Follow one electron out of a two-dimensional semiconductor. It starts bound to a hole in a 1s exciton of total momentum $Q_x$. A light pulse ejects it, and a detector records its in-plane momentum, $k_x = 0.04$ Å⁻¹, and its energy $\omega$ (photon energy subtracted, measured from the valence-band top). The hole stays behind with momentum $Q_x - k_x$. The curves come from an effective-mass model with round parameters, not a particular material: electron mass 0.4, hole mass 0.6 (in free-electron masses) and exciton binding energy $E_b = 0.363$ eV. All momenta lie along $x$.

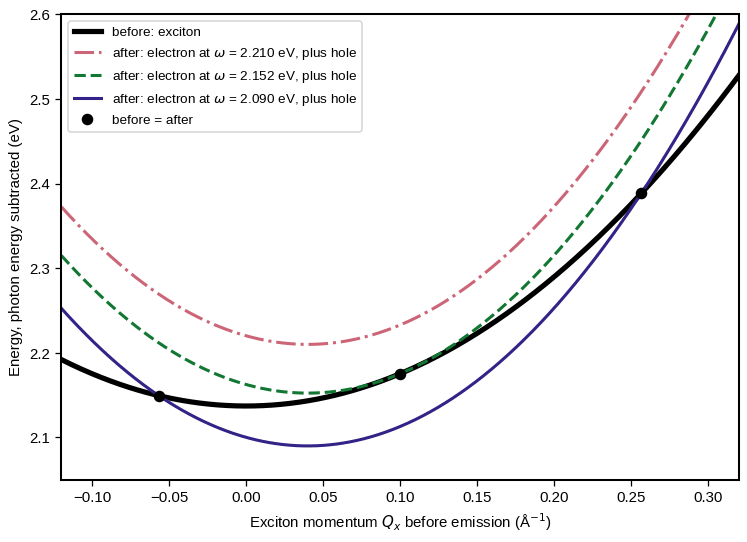

Each black dot marks an exciton that can deliver this electron with energy conserved. Call them L, M and R, from left to right. Prepare the same small number of excitons at each dot in turn, and take the optical matrix element as constant. How do the numbers of electrons emitted at $k_x = 0.04$ Å⁻¹ compare?

**A.** L > M > R: the smaller the exciton's momentum, the more electrons.

**B.** M > L > R: the smaller the momentum left to the hole, the more electrons.

**C.** M > L = R: only the motion of electron and hole relative to each other counts.

**D.** L = M = R: energy is conserved equally well at all three dots.

**Answer: C**

Before the light arrives, the electron has no single momentum. The exciton is a superposition of electron–hole pairs, and the yield at $k_x$ is the probability of finding the electron there. For a given internal state, that probability depends only on the pair's relative motion, whose kinetic energy can be read from the figure.

The dashed green curve is the energy of a free conduction electron at $k_x$ plus the hole, lowered by $E_b$. The black curve is the exciton's energy: the gap, minus $E_b$, plus the kinetic energy of the pair moving as a whole. At any $Q_x$, the height of green above black is therefore the relative kinetic energy $T$.

At M the curves touch, so $T = 0$: electron and hole travel at the same velocity, and the electron is at the most probable momentum. At L and R, black meets the solid blue curve instead. Blue is the green parabola moved rigidly down, so green stands above black by the same amount at both dots:

$$T = 2.152 - 2.090 = 0.062\ \text{eV}.$$

For the two-dimensional 1s state, the probability relative to its maximum is

$$\left(1+\frac{T}{E_b}\right)^{-3} = \left(1+\frac{0.062}{0.363}\right)^{-3} \approx 0.62 .$$

L and R each give about 62% of the yield of M. The salmon curve completes the pattern: it never reaches black, because an electron at that energy would need a negative $T$. No 1s exciton in this model can supply it at this $k_x$.

**Why the others fail**

**A** confuses the motion of the exciton with the motion inside it. Compare the heights of L and R on the black curve: R has far more energy, but all of the excess is motion of the pair as a whole, and the internal state is the same. In a thermal gas L would contribute more than R, but only because more excitons would be there. Here the numbers are equal.

**B** uses the hole's full momentum, which is the horizontal distance from a dot to the minimum of the coloured curves. That distance is indeed much larger for R than for L. But a hole with 0.6 of the total mass carries $0.6\,Q_x$ simply by moving along with the exciton. Subtract this share, using dot positions read by eye:

- L: $-0.10 - 0.6(-0.06) \approx -0.06$ Å⁻¹
- R: $0.22 - 0.6(0.26) \approx +0.06$ Å⁻¹

The relative momenta are opposite in sign and equal in size, so the probabilities match.

**D** takes a crossing for a probability. A dot says that the energies before and after agree, so the emission is allowed. How often it happens depends on how much of the exciton's wavefunction has the electron at $k_x$, and that is largest where the curves touch.